# Pitch halving and pitch walk when the spacers become the lines

A periodic array of mandrels receives a spacer on each sidewall. The mandrels are then removed, and the spacers left standing define the lines. Each mandrel thus yields two lines. The problems below find when these lines are evenly spaced, measure the departure from even spacing, and carry the result into etched silicon fins.

**Conventions.** The mandrel pitch is $P$, the mandrel width $m$ and the spacer width $s$. Sidewalls are vertical, and $m$ and $s$ are the same throughout one array. The space left by a removed mandrel is the *core space*. The space between spacers of neighbouring mandrels is the *gap space*. Pitch walk is the signed difference, core space minus gap space.

## Problem 1: Locate the lines and spaces

Put the origin at the centre of a mandrel. Find the widths of the two spaces and the two centre-to-centre distances between neighbouring lines. State the condition for the spacers of neighbouring mandrels to remain separate.

### Solution

The mandrel occupies $-m/2<x<m/2$. Its spacers occupy

$$-\frac m2-s<x<-\frac m2,\qquad \frac m2<x<\frac m2+s .$$

Removing the mandrel opens the core space, whose width is

$$a_c=m .$$

The next mandrel is centred at $x=P$, so its left spacer begins at $x=P-m/2-s$. The gap space runs from the outer edge of the first right spacer to this point:

$$a_g=\left(P-\frac m2-s\right)-\left(\frac m2+s\right)=P-m-2s .$$

The spacers remain separate if $a_g>0$, which means $m+2s<P$.

The two line centres around the origin lie at $\pm(m+s)/2$. Their distance is

$$d=m+s .$$

The next line centre lies at $P-(m+s)/2$, so the other distance is

$$P-d=P-m-s .$$

One period contains two lines and two spaces, and the widths add up correctly: $2s+a_c+a_g=P$.

## Problem 2: Find the pitch-halving condition

Derive the pitch walk from the two spaces. Show that the lines have the uniform pitch $P/2$ if and only if $m+s=P/2$. Then express the two line distances through the pitch walk.

### Solution

Subtracting the gap space from the core space gives

$$\Delta=a_c-a_g=m-(P-m-2s)=2(m+s)-P .$$

The difference of the two centre distances is

$$d-(P-d)=2d-P=2(m+s)-P=\Delta .$$

The two differences agree because both lines have the same width $s$: each centre distance equals a space plus one line width.

The lines are evenly spaced exactly when $d=P-d$, that is, when $\Delta=0$. This gives

$$\boxed{m+s=\frac P2}$$

In the other direction, inserting $m+s=P/2$ makes both distances $P/2$. The condition is therefore necessary and sufficient.

Solving $\Delta=2d-P$ for $d$ gives the two distances away from the condition:

$$d=\frac P2+\frac{\Delta}{2},\qquad P-d=\frac P2-\frac{\Delta}{2}.$$

A positive $\Delta$ means that the core space is too wide. Each distance departs from $P/2$ by half the pitch walk, so a specification has to state which of the two quantities it limits.

The condition fixes the sum $m+s$. If the line width requires a certain $s$, the mandrel width follows as $m=P/2-s$. A mandrel of width $P/4$ satisfies the condition only when the spacer also has width $P/4$.

## Problem 3: Detect pitch walk in the Fourier spectrum

Let $\chi(x)$ equal 1 on a line and 0 in a space. Take two lines of width $w$ per period, centred at $\pm d/2$, without overlap or contact. Calculate the Fourier coefficients

$$F_n=\frac1P\int_{-P/2}^{P/2}\chi(x)\cos\frac{2\pi nx}{P}\,dx,\qquad n=1,2,\ldots$$

Show that the first coefficient vanishes exactly when the pitch is halved, and find the ratio $r=|F_1/F_2|$.

### Solution

The two lines contribute equally because the cosine is even. Hence

$$F_n=\frac2P\int_{d/2-w/2}^{d/2+w/2}\cos\frac{2\pi nx}{P}\,dx
=\frac{2}{\pi n}\sin\frac{\pi nw}{P}\cos\frac{\pi nd}{P}.$$

Both spaces are open, so $w<d$ and $w<P-d$. Adding these inequalities gives $0<w<P/2$, and therefore $\sin(\pi w/P)>0$. The coefficient $F_1$ can vanish only through its cosine. Since $0<d<P$, this requires $d=P/2$.

At $d=P/2$ the factor $\cos(\pi n/2)$ removes every odd coefficient. The remaining even orders have period $P/2$. Thus $F_1=0$ is equivalent to the condition of Problem 2.

Now insert $d=(P+\Delta)/2$:

$$F_1=-\frac2\pi\sin\frac{\pi w}{P}\sin\frac{\pi\Delta}{2P},\qquad
F_2=-\frac1\pi\sin\frac{2\pi w}{P}\cos\frac{\pi\Delta}{P}.$$

With $\sin(2\pi w/P)=2\sin(\pi w/P)\cos(\pi w/P)$, the ratio for $|\Delta|<P/2$ becomes

$$r=\frac{|\sin(\pi\Delta/2P)|}{\cos(\pi w/P)\,\cos(\pi\Delta/P)} .$$

In this range the numerator grows with $|\Delta|$ and the denominator falls, so $r$ rises with the size of the pitch walk. It is the same for $\Delta$ and $-\Delta$. The ratio therefore gives the size of the error but does not tell which space is too wide.

## Problem 4: Carry the pattern into silicon

The spacers mask an etch into silicon. At a chosen height, the fin sidewall facing a core space lies a distance $b_c$ inside the spacer edge above it. The sidewall facing a gap space lies a distance $b_g$ inside its spacer edge. Negative values describe a sidewall outside the spacer edge. Find the fin width, the fin pitch walk and the condition for uniform fins.

### Solution

The fin under the right spacer extends from $m/2+b_c$ to $m/2+s-b_g$. Its width is

$$w=s-b_c-b_g,$$

which must be positive. The two spaces between fins are

$$a_c'=m+2b_c,\qquad a_g'=P-m-2s+2b_g,$$

and both are taken to be positive. Subtraction gives the fin pitch walk

$$\Delta_f=2(m+s)-P+2(b_c-b_g)=\Delta+2(b_c-b_g).$$

The centres confirm this result. The right fin is centred at

$$\frac12\left[\left(\frac m2+b_c\right)+\left(\frac m2+s-b_g\right)\right]
=\frac{m+s+b_c-b_g}{2},$$

so the distance across the core space is $d_f=m+s+b_c-b_g$, and $2d_f-P=\Delta_f$.

If $b_c=b_g$, the etch changes the fin width but leaves every centre in place. The pitch-halving condition then passes unchanged from spacers to fins. If the two biases differ, uniform fins require

$$m+s=\frac P2-(b_c-b_g).$$

Evenly spaced spacers then produce unevenly spaced fins, with pitch walk $2(b_c-b_g)$.

## Problem 5: Turn width variations into a failure fraction

From one array to another, the mandrel and spacer widths deviate from their means by $\delta m$ and $\delta s$. These deviations are independent and normally distributed, with zero mean and standard deviations $\sigma_m$ and $\sigma_s$. The values of $P$, $b_c$ and $b_g$ are fixed. The mean fin pitch walk is $\mu$, and an array fails if $|\Delta_f|>T$, where $T>0$. Find the failure fraction and the best mean.

### Solution

The result of Problem 4 gives

$$\Delta_f=\mu+2\,\delta m+2\,\delta s .$$

A sum of independent normal variables is normal, and the variances of its terms add. The standard deviation of the pitch walk is therefore

$$\sigma_\Delta=2\sqrt{\sigma_m^2+\sigma_s^2}.$$

Equal width errors in mandrel and spacer have equal effects, although each period contains one mandrel and two spacers. The reason is visible in $d=m+s$: each width enters this distance once.

Adding the two tails of the normal distribution gives the failure fraction

$$p(\mu)=\frac12\left[\operatorname{erfc}\frac{T-\mu}{\sqrt2\,\sigma_\Delta}+\operatorname{erfc}\frac{T+\mu}{\sqrt2\,\sigma_\Delta}\right].$$

Its derivative is

$$\frac{dp}{d\mu}=\frac{1}{\sqrt{2\pi}\,\sigma_\Delta}
\left[e^{-(T-\mu)^2/2\sigma_\Delta^2}-e^{-(T+\mu)^2/2\sigma_\Delta^2}\right].$$

For $\mu>0$ we have $|T-\mu|<T+\mu$, so the derivative is positive. Since $p(-\mu)=p(\mu)$, the minimum lies at $\mu=0$:

$$p(0)=\operatorname{erfc}\frac{T}{\sqrt2\,\sigma_\Delta}.$$

The mean widths should therefore satisfy the condition for uniform fins from Problem 4.

## Problem 6: Set up silicon fins from a carbon mandrel array

Amorphous carbon mandrels have a pitch of 96 nm. SiN spacers with a target width of 16 nm mask the silicon etch. The model assumes etch biases $b_c=$ 3 nm and $b_g=$ 2 nm. It also assumes standard deviations $\sigma_m=$ 0.4 nm and $\sigma_s=$ 0.3 nm. The limit on the size of the fin pitch walk is $T=$ 3 nm.

1. Choose the mandrel width for uniform spacers and for uniform fins. Compare the failure fractions of the two choices.
2. One array of this exercise has a mandrel width of 33.5 nm and a spacer width of 16.4 nm. Determine its spaces, distances and pitch walk, before and after the etch.
3. Find the correction for the next array, first through the mandrel and then through the spacer.

### Solution

**1. Mandrel target.** Uniform spacers require

$$m=\frac P2-s,$$

which gives 32 nm. The spacer pitch is then 48 nm. Uniform fins require

$$m=\frac P2-s-(b_c-b_g),$$

which gives 31 nm.

With the first choice, the mean fin pitch walk is $\mu=2(b_c-b_g)=$ 2 nm. With the second it is zero. The assumed variations give $\sigma_\Delta=$ 1 nm in both cases. The model's failure fraction is 15.9 percent for the first choice and 0.270 percent for the second. The mandrel target should therefore be set for uniform fins.

The choice of the mandrel target is illustrated by the failure fraction plotted against the mean mandrel width, with the pitch 96 nm, the mean spacer width 16 nm, the etch biases $b_c=$ 3 nm and $b_g=$ 2 nm, $\sigma_\Delta=$ 1 nm and $T=$ 3 nm held fixed. The minimum lies at the width for uniform fins, and the fraction rises steeply on both sides. The width for uniform spacers already lies well up the right-hand branch.

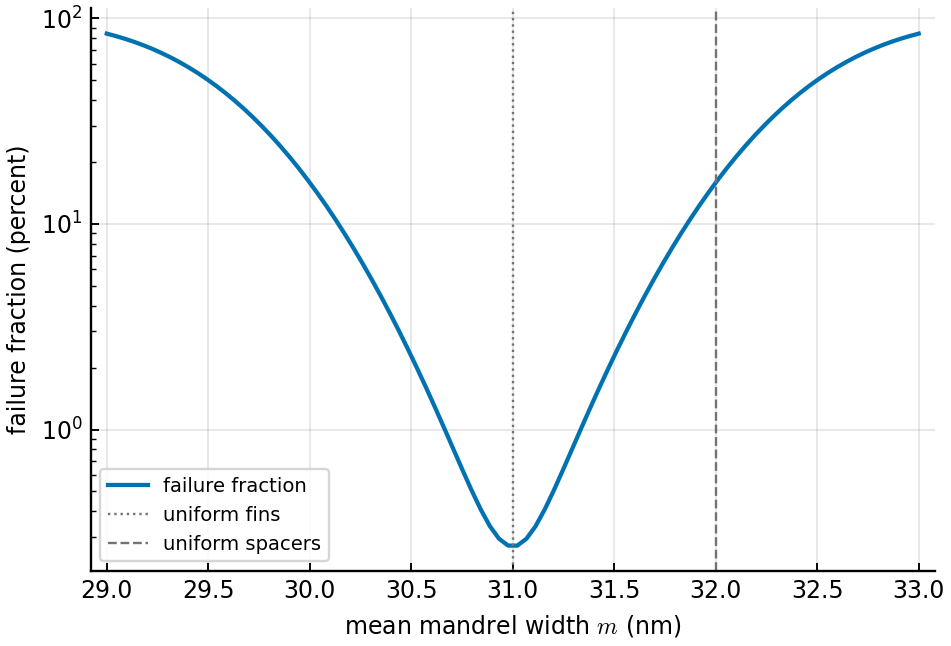

**2. The array as made.** The formulas of Problems 1, 2 and 4 give the following values.

| Quantity | Spacers (nm) | Fins (nm) |
|---|---:|---:|
| Line width | 16.4 | 11.4 |
| Core space | 33.5 | 39.5 |
| Gap space | 29.7 | 33.7 |
| Distance across core space | 49.9 | 50.9 |
| Distance across gap space | 46.1 | 45.1 |
| Pitch walk | 3.80 | 5.80 |

The core space is the wider one at both stages. The unequal etch biases add to the pitch walk of the spacers, and the fin pitch walk exceeds the limit. From Problem 3, with the fin width as $w$ and $\Delta_f$ as the pitch walk, the Fourier ratio of the fin array is $r=$ 0.104. It would be zero for uniform fins.

**3. Correction.** Changing either $m$ or $s$ by $-\Delta_f/2$ changes the pitch walk by $-\Delta_f$ and brings it to zero. The required change is −2.90 nm.

- **Through the mandrel:** keep the spacer at 16.4 nm and reduce the mandrel width to 30.6 nm. The fin width stays at 11.4 nm.
- **Through the spacer:** keep the mandrel at 33.5 nm and reduce the spacer width to 13.5 nm. The fin width falls to 8.50 nm.

Both corrections give a fin pitch of 48 nm. The mandrel correction preserves the fin width because $w=s-b_c-b_g$ does not contain $m$. In this model the spacer width therefore sets the fin width, and the mandrel width is then free to remove the pitch walk.